# Exchange free energy of the electron gas at finite temperature

## Premises and conventions

The system consists of $N$ non-relativistic electrons of mass $m$ and spin $1/2$ in a periodic box of volume $V$. They are in thermal equilibrium, with equal populations of the two spin states. A rigid, uniform background of positive charge makes the system neutral. We write $e^2=q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge. The temperature $T$ is measured in energy units ($k_B=1$), so that heat capacities are dimensionless.

The Hamiltonian is $H=H_0+U$, with

$$
H_0=\sum_{\mathbf k\sigma}\epsilon_k\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma},\qquad \epsilon_k=\frac{\hbar^2k^2}{2m},
$$

$$
U=\frac1{2V}\sum_{\mathbf q\ne0}\frac{4\pi e^2}{q^2}\sum_{\mathbf k\mathbf k'\sigma\sigma'}c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma}.
\tag{1}
$$

The term $\mathbf q=0$ is absent because it cancels against the electron–background and background–background energies. The *exchange contribution* to a thermodynamic potential is defined as its term of first order in $e^2$. This term is formed at finite $V$, and the limit $V\to\infty$ is then taken at fixed density $n=N/V$. The results below are statements about this first-order term.

The density fixes the scales

$$
k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad \theta=\frac{T}{E_F}.
$$

With the Bohr radius $a_0=\hbar^2/(me^2)$, the density parameter $r_s$ is defined by $\tfrac{4\pi}{3}(r_sa_0)^3=1/n$. It follows that

$$
\frac1{k_Fa_0}=a\,r_s,\qquad a=\left(\frac4{9\pi}\right)^{1/3}.
\tag{2}
$$

We denote the Fermi function and its negative derivative by

$$
n_F(u)=\frac1{e^u+1},\qquad w(u)=-n_F'(u)=\frac1{4\cosh^2(u/2)}.
$$

The function $w$ is an even probability density with second moment $\pi^2/3$. The Fermi integrals are defined without a gamma-function prefactor:

$$
I_\nu(\eta)=\int_0^\infty x^\nu\,n_F(x-\eta)\,dx,\qquad \nu>-1.
\tag{3}
$$

Here $\eta=\mu/T$, and $\mu$ is the chemical potential. Differentiation under the integral sign and an integration by parts give $I_{1/2}'=\tfrac12I_{-1/2}$.

## The grand potential to first order

Introduce a coupling parameter $g$ through

$$
\Omega(g)=-T\ln\operatorname{Tr}e^{-(H_0+gU-\mu\hat N)/T}.
$$

By the cyclic property of the trace, $d\Omega/dg$ is the thermal average of $U$, whether or not $U$ commutes with $H_0$. The first-order term is therefore $\Omega_{\rm x}=\langle U\rangle_0$, where the average is taken in the ideal gas at the same $\mu$ and $T$.

Since $H_0-\mu\hat N$ is quadratic in the fermion operators, Wick's theorem applies to this average. With the occupation numbers $n_k=n_F(\epsilon_k/T-\eta)$ it gives

$$
\langle c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma}\rangle_0
=\left(\delta_{\mathbf q,0}-\delta_{\sigma\sigma'}\delta_{\mathbf k',\mathbf k+\mathbf q}\right)n_kn_{k'}.
$$

The first term drops out of (1) because $\mathbf q\neq0$. In the second, the sum over spins gives a factor 2, which cancels the factor $1/2$ in (1). Replacing each sum over wave vectors by $V\int d^3k/(2\pi)^3$, we obtain

$$
\frac{\Omega_{\rm x}}V=-\int\frac{d^3k}{(2\pi)^3}\int\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi e^2}{|\mathbf k-\mathbf k'|^2}\,n_kn_{k'}.
\tag{4}
$$

The singularity at $\mathbf k=\mathbf k'$ is integrable in three dimensions.

The occupation numbers do not depend on direction. If $t$ is the cosine of the angle between $\mathbf k$ and $\mathbf k'$, the two angular integrations give

$$
8\pi^2\int_{-1}^1\frac{dt}{k^2+k'^2-2kk't}=\frac{8\pi^2}{kk'}\ln\left|\frac{k+k'}{k-k'}\right|.
$$

The numerical factors combine to $4\pi\cdot8\pi^2/(2\pi)^6=1/(2\pi^3)$, so that

$$
\frac{\Omega_{\rm x}}V=-\frac{e^2}{2\pi^3}\int_0^\infty\!dk\int_0^\infty\!dk'\,kk'\ln\left|\frac{k+k'}{k-k'}\right|n_kn_{k'}.
$$

Now put $x=\epsilon_k/T$ and $y=\epsilon_{k'}/T$, for which $k\,dk=(mT/\hbar^2)\,dx$ and likewise for $k'$. Then

$$
\frac{\Omega_{\rm x}}V=-\frac{e^2m^2T^2}{2\pi^3\hbar^4}\,J(\eta),
$$

$$
J(\eta)=\int_0^\infty\!dx\int_0^\infty\!dy\,L(x,y)\,n_F(x-\eta)\,n_F(y-\eta),
\tag{5}
$$

with the kernel

$$
L(x,y)=\ln\left|\frac{\sqrt x+\sqrt y}{\sqrt x-\sqrt y}\right|=2\ln(\sqrt x+\sqrt y)-\ln|x-y|.
\tag{6}
$$

## Reduction to a single integral

To differentiate $J$, shift the variables to $u=x-\eta$ and $u'=y-\eta$. The Fermi functions then no longer contain $\eta$. It appears instead in the lower limits, which are both $-\eta$, and in the kernel $L(u+\eta,u'+\eta)$.

The moving limits contribute nothing to the derivative, because $L(0,y)=L(x,0)=0$. The singular part of the kernel, $-\ln|u-u'|$, is independent of $\eta$. The remaining part gives

$$
(\partial_x+\partial_y)L=\frac{1}{\sqrt x+\sqrt y}\left(\frac1{\sqrt x}+\frac1{\sqrt y}\right)=\frac1{\sqrt{xy}}.
$$

The differentiated double integral thus factorises:

$$
J'(\eta)=I_{-1/2}(\eta)^2.
\tag{7}
$$

The constant of integration follows from the inequality $n_F(x-\eta)<e^{\eta-x}$. It bounds the positive function $J$ by $e^{2\eta}\iint L\,e^{-x-y}\,dx\,dy$, and this integral is finite because the logarithmic singularity is integrable. Hence $J\to0$ as $\eta\to-\infty$, and

$$
\boxed{\;\frac{\Omega_{\rm x}}V=-\frac{e^2m^2T^2}{2\pi^3\hbar^4}\int_{-\infty}^{\eta}I_{-1/2}(x)^2\,dx\;}
\tag{8}
$$

No assumption about the degree of degeneracy has entered, so (8) holds for every real $\eta$.

## From fixed chemical potential to fixed density

The free energy is $F=\Omega+\mu N$, with $\mu$ chosen to give $N$ electrons. Write $\mu=\mu_0+\delta\mu$, where $\mu_0$ is the chemical potential of the ideal gas at the given $n$ and $T$, and $\delta\mu$ is of first order in $e^2$. If $\Omega_0$ is the grand potential of the ideal gas, then to first order

$$
F=\Omega_0(\mu_0)+\mu_0N+\left[\frac{\partial\Omega_0}{\partial\mu}\bigg|_{\mu_0}+N\right]\delta\mu+\Omega_{\rm x}(\mu_0).
$$

The bracket vanishes by the definition of $\mu_0$, and the first two terms are the ideal free energy. The exchange free energy is therefore $F_{\rm x}(n,T)=\Omega_{\rm x}(\mu_0,T)$.

From here on $\eta$ means $\mu_0/T$. It is fixed by the ideal-gas density,

$$
n=\frac1{2\pi^2}\left(\frac{2mT}{\hbar^2}\right)^{3/2}I_{1/2}(\eta),
\qquad\text{that is,}\qquad
I_{1/2}(\eta)=\frac23\,\theta^{-3/2}.
\tag{9}
$$

Insert $mT/\hbar^2=\theta k_F^2/2$ in (8) and divide by $n=k_F^3/(3\pi^2)$. The exchange free energy per electron, $f_{\rm x}=F_{\rm x}/N$, becomes

$$
f_{\rm x}=e_{\rm x}(0)\,\phi(\theta),\qquad
e_{\rm x}(0)=-\frac{3e^2k_F}{4\pi},\qquad
\phi(\theta)=\frac{\theta^2}{2}J\big(\eta(\theta)\big).
\tag{10}
$$

The next section shows that $\phi\to1$ as $\theta\to0$, which identifies $e_{\rm x}(0)$ as the exchange energy per electron at zero temperature.

## The degenerate limit

### The logarithm

For $\eta\gg1$ the Sommerfeld expansion of (3) reads

$$
I_\nu(\eta)=\frac{\eta^{\nu+1}}{\nu+1}+\frac{\pi^2}6\,\nu\,\eta^{\nu-1}+O(\eta^{\nu-3}).
$$

The two cases needed are

$$
I_{-1/2}=2\eta^{1/2}\left[1-\frac{\pi^2}{24\eta^2}+O(\eta^{-4})\right],\qquad
I_{1/2}=\frac23\eta^{3/2}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right].
\tag{11}
$$

Squaring the first of these and using (7) gives

$$
J'(\eta)=4\eta-\frac{\pi^2}{3\eta}+O(\eta^{-3}).
$$

The term in $1/\eta$ integrates to a logarithm, and the remainder is integrable at infinity. Therefore

$$
J(\eta)=2\eta^2-\frac{\pi^2}3\ln\eta+K+O(\eta^{-2}),
\tag{12}
$$

where $K$ is a constant that the expansion of $J'$ leaves undetermined.

### The constant

To find $K$ we return to (5) and introduce

$$
G(x,y)=\sqrt{xy}\,(x+y)-\tfrac12(x-y)^2L(x,y).
$$

Differentiation gives $\partial_yG=2\sqrt{xy}+(x-y)L$ and $\partial_x\partial_yG=L$. Both $G$ and $\partial_yG$ are continuous at $x=y$ and vanish on the axes. An integration by parts in each variable therefore produces no boundary terms, and

$$
J(\eta)=\int_0^\infty\!dx\int_0^\infty\!dy\;G(x,y)\,w(x-\eta)\,w(y-\eta).
$$

Thus $J$ is the average of $G$ over two independent variables $u=x-\eta$ and $u'=y-\eta$, each with density $w$.

Put $X=\eta+(u+u')/2$ and $\Delta=u-u'$. Then $x+y=2X$ and $xy=X^2-\Delta^2/4$, and for $|\Delta|\ll X$

$$
G=2X^2-\frac{\Delta^2}4-\frac{\Delta^2}2\ln\frac{4X}{|\Delta|}+O\!\left(\frac{\Delta^4}{X^2}\right).
$$

Because $w$ decays exponentially, the averages of these terms may be taken over all real $u$ and $u'$, with $\ln X$ replaced by $\ln\eta$; the error vanishes as $\eta\to\infty$. The second moment of $w$ gives $\langle2X^2\rangle=2\eta^2+\pi^2/3$ and $\langle\Delta^2\rangle=2\pi^2/3$. This reproduces the first two terms of (12) and yields

$$
K=\frac{\pi^2}6-\frac{2\pi^2}3\ln2+\frac12\big\langle\Delta^2\ln|\Delta|\big\rangle.
\tag{13}
$$

This form also locates the source of $\ln\eta$. It is the singularity of $L$ at $x=y$, which came from the divergence of $4\pi e^2/q^2$ at small $q$, averaged over energy differences of order $T$.

The last average requires the probability density of $\Delta$. The identity

$$
n_F(u)\,[1-n_F(u-\Delta)]=\frac{n_F(u-\Delta)-n_F(u)}{e^\Delta-1}
$$

integrates over all $u$ to $b(\Delta)=\Delta/(e^\Delta-1)$. Differentiating the integral of the left side twice with respect to $\Delta$, with a shift of the integration variable between the two steps, gives

$$
b''(\Delta)=\int_{-\infty}^\infty w(u+\Delta)\,w(u)\,du.
$$

This is the required density, and it is even in $\Delta$. For $s>1$, two integrations by parts and the Bose integral $\int_0^\infty t^{s-1}(e^t-1)^{-1}dt=\Gamma(s)\zeta(s)$ give

$$
\langle|\Delta|^s\rangle=2\int_0^\infty t^s\,b''(t)\,dt=2s(s-1)\,\Gamma(s)\,\zeta(s).
$$

We differentiate with respect to $s$ at $s=2$ and use $\Gamma'(2)=1-\gamma$, where $\gamma$ is Euler's constant:

$$
\big\langle\Delta^2\ln|\Delta|\big\rangle=\frac{2\pi^2}3\left[\frac52-\gamma+\frac{\zeta'(2)}{\zeta(2)}\right].
$$

Substitution in (13) gives

$$
K=\frac{\pi^2}3(1+c),\qquad c=2-\gamma-2\ln2+\frac{\zeta'(2)}{\zeta(2)}.
\tag{14}
$$

The numerical values are $c=$ −0.5335 and $K=$ 1.535.

### The free energy

Inverting (9) with the second expansion in (11) gives

$$
\eta=\frac1\theta\left[1-\frac{\pi^2}{12}\theta^2+O(\theta^4)\right].
$$

Hence $\theta^2\eta^2=1-\pi^2\theta^2/6+O(\theta^4)$ and $\ln\eta=-\ln\theta+O(\theta^2)$. When these are inserted in (10) and (12), the term $-\pi^2\theta^2/6$ cancels the part of $\theta^2K/2$ that does not contain $c$. The result is

$$
\boxed{\;\frac{f_{\rm x}}{e_{\rm x}(0)}=1+\frac{\pi^2}6\,\theta^2\left(\ln\theta+c\right)+O(\theta^4)\;}
\tag{15}
$$

The leading thermal correction is proportional to $T^2\ln T$, so $f_{\rm x}$ has no Taylor expansion about $T=0$. Since $e_{\rm x}(0)$ and $\ln\theta+c$ are both negative, a small temperature raises $f_{\rm x}$ above its ground-state value.

## The heat capacity

At fixed $N$ and $V$ the exchange term in the heat capacity is

$$
\delta C=-T\,\frac{\partial^2F_{\rm x}}{\partial T^2}=-N\,\frac{e_{\rm x}(0)}{E_F}\,\theta\,\phi''(\theta).
$$

We measure it in units of $C_0=\tfrac{\pi^2}2N\theta$, the Sommerfeld heat capacity of the ideal gas to leading order in $\theta$. Equation (2) gives $e_{\rm x}(0)/E_F=-3ar_s/(2\pi)$, so that

$$
\frac{\delta C}{C_0}=\frac{3ar_s}{\pi^3}\,\phi''(\theta).
\tag{16}
$$

The second derivative can be expressed through Fermi integrals. Differentiating (9) gives $\theta\,d\eta/d\theta=-3I_{1/2}/I_{-1/2}$, and with (7) this implies $\theta\,dJ/d\theta=-3I_{1/2}I_{-1/2}$. Two differentiations of (10) then give

$$
\phi'=\theta\left(J-\frac32I_{1/2}I_{-1/2}\right),\qquad
\phi''=J-\frac94I_{1/2}I_{-1/2}+\frac92\,\frac{I_{1/2}^2\,I_{-1/2}'}{I_{-1/2}}.
\tag{17}
$$

For $\eta\gg1$, expanding $x^{-1/2}$ about $x=\eta$ gives

$$
I_{-1/2}'=\int_0^\infty x^{-1/2}\,w(x-\eta)\,dx=\eta^{-1/2}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right].
$$

Together with (11), this turns the second term of $\phi''$ into $-3\eta^2-\pi^2/4$ and the third into $\eta^2+5\pi^2/12$, each up to $O(\eta^{-2})$. On adding (12), the terms in $\eta^2$ cancel and leave $\phi''=-\tfrac{\pi^2}3\ln\eta+K+\tfrac{\pi^2}6+O(\eta^{-2})$. With (14) and (16),

$$
\boxed{\;\frac{\delta C}{C_0}=\frac{ar_s}{\pi}\left[\ln\theta+c+\frac32+O(\theta^2)\right]\;}
\tag{18}
$$

The exchange heat capacity thus behaves as $T\ln T$ and is negative at low temperature. Replacing $m$ by a finite, temperature-independent effective mass would multiply $C_0$ by a constant, so no such replacement reproduces (18). At fixed $r_s$ the ratio $\delta C/C_0$ diverges as $\theta\to0$. In this limit the first-order term is small compared with $C_0$ under the condition $(ar_s/\pi)\,|\ln\theta|\ll1$, which restricts the temperature as well as the density.

## The non-degenerate limit

For $\theta\gg1$, equation (9) requires $z=e^\eta\ll1$. Expanding the Fermi function in (3) in powers of $z$ gives $I_\nu=\Gamma(\nu+1)\,z\,[1+O(z)]$. In particular $I_{-1/2}^2=\pi z^2[1+O(z)]$, and integration of (7) gives

$$
J=\frac\pi2\,z^2\,[1+O(z)].
$$

Define the thermal wavelength by $\lambda=(2\pi\hbar^2/mT)^{1/2}$. To leading order, (9) becomes

$$
z=\frac{n\lambda^3}2=\frac4{3\sqrt\pi}\,\theta^{-3/2}.
$$

Using $m^2T^2/\hbar^4=4\pi^2/\lambda^4$ in (8), we find $F_{\rm x}/V=-e^2z^2/\lambda^4=-e^2n^2\lambda^2/4$ to the same order. Equation (10) gives the equivalent form $\phi=\pi\theta^2z^2/4=4/(9\theta)$. Therefore

$$
\boxed{\;f_{\rm x}\simeq-\frac{ne^2\lambda^2}4=\frac4{9\theta}\,e_{\rm x}(0)\;}\qquad(\theta\gg1),
\tag{19}
$$

with a relative correction of order $\theta^{-3/2}$. At fixed density the exchange free energy falls off as $1/T$. In this limit it is proportional to $\hbar^2$, so it vanishes in the classical limit.

The limits (15) and (19) are joined by the full expression (10), shown as points in the plot of $f_{\rm x}/e_{\rm x}(0)$ against $\theta$; this ratio does not depend on $r_s$. The full result falls steadily, following the degenerate expansion at small $\theta$ and approaching $4/(9\theta)$ from below once $\theta$ exceeds 1. Neither limit is accurate in between, and the minimum of the curve (15) lies outside the range in which that expansion holds.

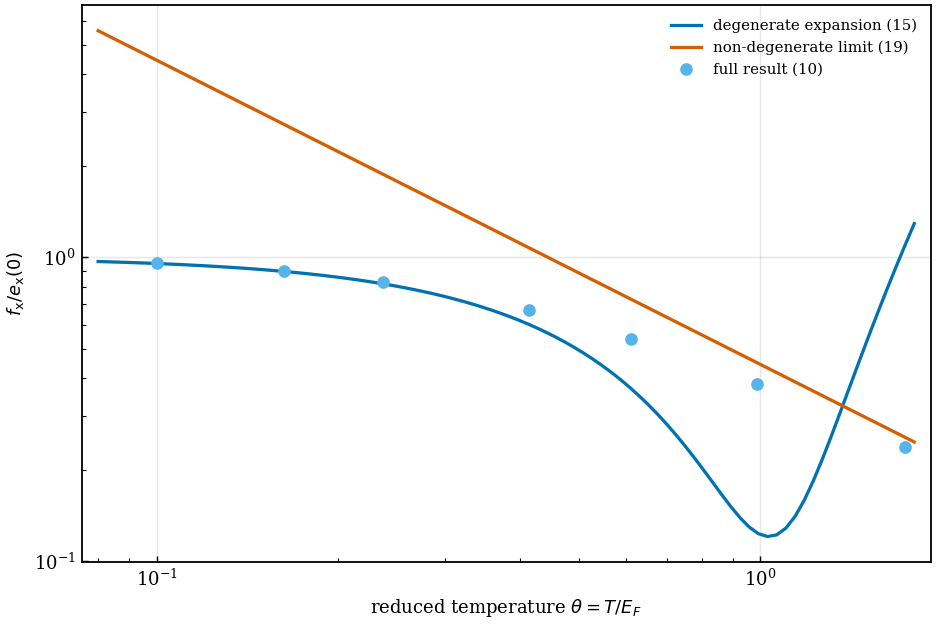

## Numerical illustration

Take a model metal, standing in for aluminium: an electron gas with the free-electron mass and an assumed density parameter $r_s=$ 2, at $\theta=$ 0.1. The numbers that follow belong to this model and are not measured properties of aluminium.

The density is $n=$ 2.01 × 10²³ cm⁻³ and the Fermi energy is $E_F=$ 12.53 eV. The temperature is then $T=$ 1.25 eV, or 1.45 × 10⁴ K. The ground-state exchange energy is $e_{\rm x}(0)=$ −6.234 eV, and the prefactor in (18) is $ar_s/\pi=$ 0.332.

Solving (9) numerically gives $\eta=$ 9.916, and the integral in (8) is $J=$ 190.73. The exchange free energy per electron is therefore $f_{\rm x}=$ −5.945 eV. The table compares the full expressions with the low-temperature expansions.

| Evaluation | $f_{\rm x}/e_{\rm x}(0)$ | $f_{\rm x}-e_{\rm x}(0)$ (eV) | $\delta C/C_0$ |
|---|---|---|---|
| Logarithmic terms of (15) and (18), without the constants beside $\ln\theta$ | 0.9621 | 0.236 | -0.764 |
| Equations (15) and (18) with the constants | 0.9533 | 0.291 | -0.443 |
| Full expressions (10), (16) and (17) | 0.9537 | 0.289 | -0.398 |

Keeping the constants brings both expansions closer to the full values. At this temperature the exchange free energy of the model is smaller in magnitude than its ground-state value by 4.6%, and the exchange term in the heat capacity is negative, with a magnitude of 40% of $C_0$.